# Oxygen through a silica film with a spread of site energies

## Problem

A silica film of thickness $L$ = 100 nm is held at 1000 °C, that is at $T$ = 1273.15 K. One face meets O₂, an ideal gas at the pressure $p_A$ = 100 kPa. At the other face the pressure is $p_B=0$. The molecules cross the film intact by hopping between interstitial sites. The film is described by the following model, and all numerical results are the model's.

- The sites form a simple cubic lattice with an assumed spacing $a$ = 0.5 nm. Each row across the film has $N=L/a$ = 200 links and $N-1$ sites; its first and last links lead to the gases. Each plane parallel to the faces has $M$ sites, so many that an average over the plane equals the average over the distribution of sites.
- Free energies refer to one molecule. Their zero is the chemical potential of the gas at the temperature $T$ and the standard pressure $p^\circ$ = 100 kPa.
- The site free energies $\epsilon_i$ are independent Gaussian variables with an assumed mean $\epsilon_0$ = 1.5 eV and the standard deviation $\sigma$ = 0.2 eV. All sites have the same entropy, so $\sigma$ is also the spread of their energies.
- Every saddle, those at the faces included, has the assumed free energy $G^\ddagger$ = 3.1 eV on the same scale.
- The network is static and successive hops are uncorrelated. The molecules are dilute, in the sense that they neither block nor attract one another.

The rate at which a molecule on site $i$ hops to a neighbour $j$ is the classical transition-state rate with a transmission coefficient of one,

$$
k_{i\to j}=\frac{k_BT}{h}\exp\left(-\frac{G^\ddagger_{ij}-\epsilon_i}{k_BT}\right),\qquad G^\ddagger_{ij}=G^\ddagger_{ji}. \tag{1}
$$

Here $k_B$ is the Boltzmann constant, $h$ is the Planck constant, and $G^\ddagger_{ij}$ is the free energy of a molecule on the dividing surface between the two sites, with the crossing coordinate left out.

**(a)** Show, for any connected network and any set of saddles, that the steady flux between given gas pressures does not depend on the $\epsilon_i$.

**(b)** Find the permeability and the steady flux of the model film.

**(c)** Find its solubility and diffusivity, and compare them with those of a film with $\sigma=0$.

**(d)** The film is empty until the gas is admitted at $t=0$. Find the time lag of the outflow for both films.

**(e)** Let the second face rest on silicon that consumes every arriving molecule, and assume that $N_{\rm ox}$ = 2.2 × 10²² molecules of O₂ make one cm³ of oxide. Find the time in which the film grows to $L_f$ = 200 nm.

**(f)** Give the spread $\sigma$ to the saddles instead of the wells. Find the permeability when the saddles vary from layer to layer, and when they vary from row to row.

## Solution

### (a) The steady flux on any network

**On the zero of energy.** An ideal gas at the pressure $p$ has, on the chosen scale, the chemical potential $\mu=k_BT\ln(p/p^\circ)$. A site in equilibrium with it holds a mean number $e^{(\mu-\epsilon_i)/k_BT}$ of independent molecules, or

$$
n_i^{\rm eq}=\frac{p}{p^\circ}\,w_i,\qquad w_i=e^{-\epsilon_i/k_BT}. \tag{2}
$$

The pure number $w_i$ is the capacity of the site: its content per unit of $p/p^\circ$. Wells and saddles are both measured from the gas, so each can be changed while the other stays put. In what follows, a change of well depth means a change of $\epsilon_i$ at fixed $G^\ddagger_{ij}$. Deepening a well by $\Delta$ thus raises every barrier out of that well by $\Delta$.

**On what detailed balance supplies.** Multiply the rate (1) by the capacity of the starting site. The site free energy drops out of the exponent:

$$
w_i\,k_{i\to j}=\frac{k_BT}{h}\,e^{-G^\ddagger_{ij}/k_BT}\equiv g_{ij}=g_{ji}. \tag{3}
$$

The symmetry of $g_{ij}$ is the condition of detailed balance, because with (2) it makes the equilibrium currents in the two directions equal. We call $g_{ij}$ the conductance of the link. Its unit is s⁻¹, and it counts the crossings of the saddle per second, in one direction, in equilibrium at the standard pressure. Every rate now splits into a factor that belongs to the saddle and a factor that belongs to the well: $k_{i\to j}=g_{ij}/w_i$.

**On the faces of the film.** Let site $i$ be linked to gas $A$. Molecules escape from it with the current $n_ig_{iA}/w_i$, which in equilibrium equals $g_{iA}\,p_A/p^\circ$. By detailed balance the entering current has this same value. Since the molecules are independent, the entering current does not depend on what the film contains, and it keeps the value $g_{iA}\,p_A/p^\circ$ away from equilibrium. The same argument holds for gas $B$. The boundary conditions therefore contain no well depth, and the surface sites need not be assumed to be in equilibrium with the gas.

**On the choice of variable.** Define the activity of a site as its content divided by its capacity, $u_i=n_i/w_i$. Treat the gases as two further nodes with the fixed activities $u_A=p_A/p^\circ$ and $u_B=p_B/p^\circ$. The net current through any link, inside the film or at a face, is then

$$
I_{i\to j}=g_{ij}\,(u_i-u_j). \tag{4}
$$

For two sites this is $n_ik_{i\to j}-n_jk_{j\to i}$ rewritten with (3). Molecules flow down the activity, which can take them from a site of low content to a site of high content. Conservation of molecules at site $i$ gives

$$
w_i\,\frac{du_i}{dt}=\sum_j g_{ij}\,(u_j-u_i). \tag{5}
$$

The well depths stand in one place in this equation, as the factor of the time derivative. In a steady state that side is zero, and

$$
\sum_j g_{ij}\,(u_j-u_i)=0\quad\text{at every site.} \tag{6}
$$

**On why the solution is unique.** Suppose that (6) had two solutions with the same gas pressures. Their difference $v$ obeys (6) and vanishes at $A$ and $B$. Multiply the equation of site $i$ by $v_i$ and sum over the sites. Each link contributes from both of its ends, and the result is

$$
\sum_{\rm links}g_{ij}\,(v_i-v_j)^2=0 .
$$

No term is negative, so $v$ has the same value at the two ends of every link. Every site is connected to a gas, where $v=0$, and hence $v=0$ throughout. The well depths cannot come back through a choice among several steady states.

**On the result.** Let $\phi_i$ solve (6) with $\phi_A=1$ and $\phi_B=0$. By linearity $u_i=u_B+(u_A-u_B)\,\phi_i$, and the total current into gas $B$ is

$$
I=\Gamma\,\frac{p_A-p_B}{p^\circ},\qquad \Gamma=\sum_j g_{jB}\,\phi_j . \tag{7}
$$

For a film of area $\mathcal A$ the flux is $J=I/\mathcal A$. We define the permeability $P$ as the flux times the thickness per unit of pressure difference:

$$
P=\frac{JL}{p_A-p_B}=\frac{\Gamma L}{\mathcal A\,p^\circ}. \tag{8}
$$

The $\phi_i$, and with them $\Gamma$, are fixed by the conductances and by which nodes they join. No $\epsilon_i$ appears, which proves (a). No average was taken, so the statement holds for each individual network, whatever the distribution of its well depths and however they are correlated in space.

### (b) Permeability and flux of the model film

**On solving the lattice.** All links have the same conductance $g$. Number the planes $m=1,\dots,N-1$, with $m=0$ for gas $A$ and $m=N$ for gas $B$, and try

$$
\phi_m=1-\frac mN .
$$

The links within a plane join equal activities and carry nothing. The two remaining links of a site bring in and take out equal currents. Thus (6) is satisfied, and by uniqueness this is the solution. Each of the $M$ rows contributes $g/N$ to $\Gamma$. With $\Gamma=Mg/N$, $\mathcal A=Ma^2$ and $L=Na$, equation (8) becomes

$$
P=\frac{g}{a\,p^\circ}=\frac{k_BT}{h\,a\,p^\circ}\,e^{-G^\ddagger/k_BT}. \tag{9}
$$

**On the numbers.** The thermal energy is $k_BT$ = 0.1097 eV, so that $G^\ddagger/k_BT$ = 28.26 and $k_BT/h$ = 2.65 × 10¹³ s⁻¹. Then

$g$ = (2.65 × 10¹³ s⁻¹) × 5.35 × 10⁻¹³ = 14.2 s⁻¹,

$P$ = (14.2 s⁻¹) / [(5.00 × 10⁻⁸ cm)(1.00 × 10⁵ Pa)] = 2840 cm⁻¹ s⁻¹ Pa⁻¹,

$J$ = (2840 cm⁻¹ s⁻¹ Pa⁻¹)(1.00 × 10⁵ Pa) / (1.00 × 10⁻⁵ cm) = 2.84 × 10¹³ cm⁻² s⁻¹.

Amounts are counted in molecules. Neither $\epsilon_0$ nor $\sigma$ has been used.

**On what is smooth and what is not.** The activity falls linearly through the film, while the contents $n_i=w_iu_i$ scatter from site to site. Write

$$
\eta=\frac{\sigma}{k_BT},
$$

which here is 1.82. Two neighbours in one plane with the free energies $\epsilon_0-\sigma$ and $\epsilon_0+\sigma$ have contents in the ratio $e^{2\eta}$ = 38.3. Their rates of escape are in the inverse ratio, so they exchange no net current.

### (c) Solubility and diffusivity

**On the Gaussian average.** Let angle brackets denote the average over sites, and put $\epsilon=\epsilon_0+\sigma x$. Completing the square, $-x^2/2-q\eta x=-(x+q\eta)^2/2+q^2\eta^2/2$, gives for any power $q$

$$
\langle w^q\rangle=w_0^{\,q}\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}}\,e^{-x^2/2-q\eta x}=w_0^{\,q}\,e^{q^2\eta^2/2},\qquad w_0=e^{-\epsilon_0/k_BT}. \tag{10}
$$

A well has to lie below its saddles, so the Gaussian is to be cut off at $G^\ddagger$, which is $z=(G^\ddagger-\epsilon_0)/\sigma$ = 8.0 standard deviations above the mean. The completed square shows that the part beyond the cut has the share $\tfrac12\,\mathrm{erfc}[(z+q\eta)/\sqrt2]$ of the integral. Among the powers $q=-1,0,1,2$ that occur here, the share is largest for $q=-1$, where it is 3.3 × 10⁻¹⁰. We use the uncut averages.

**On the solubility.** Define $S$ as the equilibrium concentration per unit of pressure. There is one site in each volume $a^3$, so (2) and (10) give

$$
S=\frac{\langle w\rangle}{a^3p^\circ}=S_0\,e^{\eta^2/2},\qquad S_0=\frac{w_0}{a^3p^\circ}. \tag{11}
$$

The subscript 0 marks the film with $\sigma=0$. With $w_0$ = 1.15 × 10⁻⁶ and $e^{\eta^2/2}$ = 5.27,

$S_0$ = 1.15 × 10⁻⁶ / [(1.25 × 10⁻²² cm³)(1.00 × 10⁵ Pa)] = 9.23 × 10¹⁰ cm⁻³ Pa⁻¹,

$S$ = 5.27 × $S_0$ = 4.86 × 10¹¹ cm⁻³ Pa⁻¹.

A symmetric spread raises the solubility because the exponential is convex: a site lowered by some amount gains more content than a site raised by the same amount loses. For $q=1$ the completed square also tells which sites hold the molecules. Their free energies form a Gaussian of the same width $\sigma$, centred $\sigma^2/k_BT$ = 0.365 eV below $\epsilon_0$.

**On the diffusivity.** Define $D$ by Fick's law for the concentration averaged over a plane. In the steady state all sites of plane $m$ have one activity $u_m$, so this concentration is $C_m=\langle w\rangle u_m/a^3$. The flux between two adjacent planes is

$$
J=\frac{g}{a^2}\,(u_m-u_{m+1})=-\frac{ga^2}{\langle w\rangle}\,\frac{C_{m+1}-C_m}{a}.
$$

The factor in front of the gradient is

$$
D=\frac{ga^2}{\langle w\rangle}=D_0\,e^{-\eta^2/2},\qquad D_0=a^2k_0,\qquad k_0=\frac{k_BT}{h}\,e^{-(G^\ddagger-\epsilon_0)/k_BT}. \tag{12}
$$

The barrier out of a site of mean free energy is 1.6 eV, which gives $k_0$ = 1.23 × 10⁷ s⁻¹. Hence

$D_0$ = (2.50 × 10⁻¹⁵ cm²)(1.23 × 10⁷ s⁻¹) = 3.08 × 10⁻⁸ cm² s⁻¹,

$D$ = $D_0$ / 5.27 = 5.84 × 10⁻⁹ cm² s⁻¹.

The mean capacity stands in the numerator of (11) and in the denominator of (12). It cancels in the product,

$$
DS=\frac{g}{a\,p^\circ}=P, \tag{13}
$$

and this step makes no use of the Gaussian form.

The ratios of $S$, $D$ and $P=DS$ to their values at $\sigma=0$ are plotted against the spread $\sigma$, with $\epsilon_0$ and $G^\ddagger$ fixed and $T$ = 1273.15 K. On the logarithmic axis the curves of solubility and diffusivity are mirror images, $e^{+\eta^2/2}$ and $e^{-\eta^2/2}$, so the permeability stays level. At the marked spread of the model film, 0.2 eV, $S$ has risen and $D$ has fallen by the same factor, 5.27.

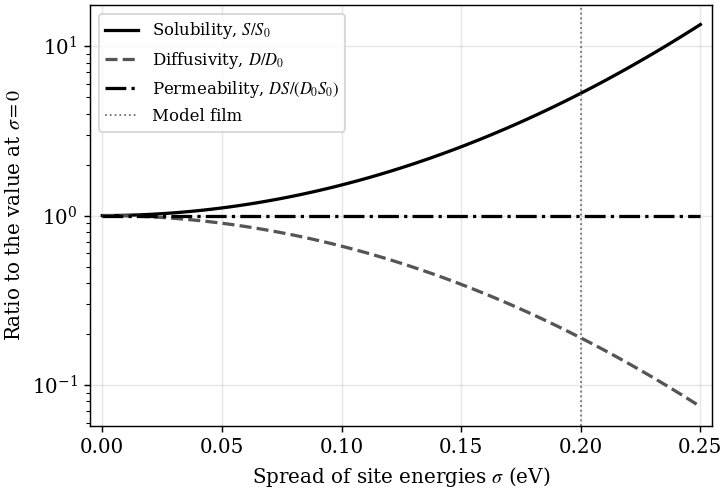

**On whether the cancellation is a matter of definition.** The diffusivity can also be defined without a gradient, through the mean square displacement $6Dt$ of molecules in equilibrium on the unbounded lattice. The six exits of a site have the same rate $g/w_i$. Each hop therefore takes a direction independent of the earlier ones, and the mean square displacement is $a^2$ times the mean number of hops. A molecule is found on site $i$ with a probability proportional to $w_i$, so its mean hopping frequency is

$$
\frac{\langle w\cdot 6g/w\rangle}{\langle w\rangle}=\frac{6g}{\langle w\rangle}.
$$

Equating $6Dt$ to $6ga^2t/\langle w\rangle$ returns (12). The random walk thus yields the same $D$ as the steady flux, and (13) connects three quantities that are defined separately.

**On which average of the rates to take.** The weight $w_i$ in the last step is needed. The unweighted mean of the rate over sites is $g\langle 1/w\rangle=k_0e^{+\eta^2/2}$, in which the spread enters with the opposite sign. This mean is dominated by shallow sites, which empty quickly but hold few molecules. Multiplying it by $a^2S$ would overstate the permeability by the factor $e^{\eta^2}$ = 27.7.

**On checking the dilution.** In equilibrium at $p_A$ a site holds $\theta=w\,p_A/p^\circ$ molecules, on average $\langle\theta\rangle$ = 6.08 × 10⁻⁶. If a site could take no more than one molecule, it would hold $\theta/(1+\theta)$. The difference, $\theta^2/(1+\theta)$, is less than $\theta^2$. Blocking would therefore lower the equilibrium content of the film by a fraction less than

$$
\frac{\langle\theta^2\rangle}{\langle\theta\rangle}=\frac{p_A}{p^\circ}\,w_0\,e^{3\eta^2/2}, \tag{14}
$$

which is 1.69 × 10⁻⁴. This ratio is the mean content of the sites on which the molecules actually sit, and it exceeds $\langle\theta\rangle$ by the factor $e^{\eta^2}$. Both are far below one, so the data are consistent with the premise of dilution.

### (d) The time lag

**On where the well depths do appear.** The capacities multiply the time derivative in (5), so they govern the approach to the steady state. That state is reached: if $v$ is the deviation from it, (5) gives

$$
\frac{d}{dt}\sum_i\tfrac12\,w_iv_i^2=-\sum_{\rm links}g_{ij}\,(v_i-v_j)^2 ,
$$

and the right side is negative unless $v=0$. At long times the number of molecules that have left through face $B$ approaches a straight line, $Q(t)\to I\,(t-t_{\rm lag})$. This defines the time lag.

**On finding the lag without solving the transient.** For any set of node values $f$, write $F_i[f]=\sum_jg_{ij}(f_j-f_i)$. Then $F_i[u]$ is the net current into node $i$. Because $g_{ij}$ is symmetric, any two sets $\psi$ and $u$ obey

$$
\sum_i\psi_i\,F_i[u]=-\sum_{\rm links}g_{ij}\,(\psi_i-\psi_j)(u_i-u_j)=\sum_iu_i\,F_i[\psi],
$$

where the sums over $i$ include both gases. Choose $\psi=1-\phi$, which is zero at $A$ and one at $B$. On the left, the sites contribute $\psi_iw_i\,du_i/dt$ by (5), and node $B$ contributes the outflow $I_{\rm out}(t)$. On the right, the sites contribute nothing by (6), and node $B$ contributes nothing because $u_B=0$. Node $A$ contributes $u_A\sum_jg_{Aj}(1-\phi_j)$, which is the steady inflow and so equals $I$. Therefore

$$
\frac{d}{dt}\sum_{\rm sites}(1-\phi_i)\,w_iu_i+I_{\rm out}(t)=I .
$$

Integrate from the empty film to a time at which $u_i$ has reached $u_A\phi_i$, and divide by $I=\Gamma u_A$. This gives

$$
t_{\rm lag}=\frac1\Gamma\sum_{\rm sites}w_i\,\phi_i\,(1-\phi_i). \tag{15}
$$

The lag is linear in the capacities. A well of given depth adds most to it where $\phi_i=1/2$, which in the model film is the middle plane.

**On the lattice sum.** Each plane contributes $M\langle w\rangle\phi_m(1-\phi_m)$ to the sum in (15), and

$$
\sum_{m=1}^{N-1}\frac mN\left(1-\frac mN\right)=\frac{N^2-1}{6N}.
$$

With $\Gamma=Mg/N$ and (12),

$$
t_{\rm lag}=\frac{\langle w\rangle\,(N^2-1)}{6g}=\frac{L^2-a^2}{6D}. \tag{16}
$$

For the film with the spread,

$t_{\rm lag}$ = (1.00 × 10⁻¹⁰ cm²) / (6 × 5.84 × 10⁻⁹ cm² s⁻¹) = 2.85 ms,

against 0.542 ms for $\sigma=0$. The two films deliver the same steady flux, but the first takes 5.27 times as long to establish it. The steady flux gives $P$, the lag gives $D$, and their quotient $P/D$ gives $S$. Even both together do not separate $\epsilon_0$ from $\sigma$, because these enter (11) and (12) through the single combination $\epsilon_0-\sigma^2/2k_BT$.

### (e) Growth of the oxide

**On the silicon as a boundary.** An interface that consumes every molecule crossing the last saddle, and returns none, is a node with $u_B=0$. We assume that new oxide has the same $a$ and $G^\ddagger$ as the old, treat $L$ as continuous, and take the flux at each moment to be the steady flux for the current thickness. The balance of oxygen is then $N_{\rm ox}\,dL/dt=Pp_A/L$. Integration from the starting thickness $L_0$ gives

$$
L^2=L_0^2+Kt,\qquad K=\frac{2Pp_A}{N_{\rm ox}}. \tag{17}
$$

The parabolic rate constant $K$ contains $D$ and $S$ through their product, so it is independent of the well depths. In numbers,

$K$ = 2 (2.84 × 10⁸ cm⁻¹ s⁻¹) / (2.2 × 10²² cm⁻³) = 2.58 × 10⁻¹⁴ cm² s⁻¹ = 2.58 nm² s⁻¹.

Growth from 100 nm to 200 nm takes

$t$ = (30000 nm²) / (2.58 nm² s⁻¹) = 1.16 × 10⁴ s

for either film.

**On the use of a steady flux in a growing film.** The thickness changes on the time scale $\tau=L/(dL/dt)=N_{\rm ox}L^2/(Pp_A)$. From (13) and (16),

$$
\frac{t_{\rm lag}}{\tau}=\left(1-\frac1{N^2}\right)\frac{Sp_A}{6N_{\rm ox}} .
$$

The well depths enter this ratio through $S$. With the spread it is 3.68 × 10⁻⁷, so the delay of the flux is far shorter than the time scale of growth, as the premise requires.

### (f) The same spread in the saddles

**On what has to be held fixed.** The result of (a) concerns fixed saddles, which is a different condition from fixed barriers. Lower all wells and all saddles together by $\Delta$. Every rate (1) stays the same, and so does $D$. But $w_i$ and $g_{ij}$ both grow by $e^{\Delta/k_BT}$, and so do $S$ and $P$. For $\Delta=\sigma$ the permeability rises by the factor 6.19, although no barrier inside the film has changed.

**On the arrangement of the saddles.** Now put all wells at $\epsilon_0$, and give the saddles of the links that run across the film a Gaussian spread $\sigma$ about $G^\ddagger$. Their conductances $g'$ have the averages $\langle g'\rangle=g\,e^{\eta^2/2}$ and $\langle1/g'\rangle=e^{\eta^2/2}/g$ by the integral in (10). The cut of the saddles below $\epsilon_0$ removes at most the share found in (c).

If all links between two given planes share one saddle value, the activity is uniform in each plane. The same current passes through the $N$ links of a row, and by (4) the drops of activity add in proportion to $1/g'$. In the limit of many layers,

$$
P_{\rm layers}=\frac{1}{a\,p^\circ\langle1/g'\rangle}=P\,e^{-\eta^2/2}.
$$

If instead each row has one saddle value along its whole length, the linear profile of (b) still solves (6). The currents of the rows add, and

$$
P_{\rm rows}=\frac{\langle g'\rangle}{a\,p^\circ}=P\,e^{+\eta^2/2}.
$$

The values are 539 and 1.50 × 10⁴ cm⁻¹ s⁻¹ Pa⁻¹. They differ by the factor 27.7, although both come from one distribution of saddles. The permeability therefore depends on the saddle free energies and on how the network joins them.

### Results for the spread in the wells

| Quantity | $\sigma=0$ | $\sigma$ = 0.2 eV |
|---|---|---|
| Solubility $S$ (cm⁻³ Pa⁻¹) | 9.23 × 10¹⁰ | 4.86 × 10¹¹ |
| Equilibrium concentration $Sp_A$ (cm⁻³) | 9.23 × 10¹⁵ | 4.86 × 10¹⁶ |
| Diffusivity $D$ (cm² s⁻¹) | 3.08 × 10⁻⁸ | 5.84 × 10⁻⁹ |
| Time lag (ms) | 0.542 | 2.85 |
| Permeability $DS$ (cm⁻¹ s⁻¹ Pa⁻¹) | 2840 | 2840 |
| Steady flux $J$ (cm⁻² s⁻¹) | 2.84 × 10¹³ | 2.84 × 10¹³ |
| Parabolic constant $K$ (nm² s⁻¹) | 2.58 | 2.58 |

The agreement in the last three rows rests on these premises: independent molecules, a static network at one temperature, uncorrelated hops with the rates (1), a steady state between fixed pressures, and saddle free energies that stay fixed relative to the gas while the wells are changed.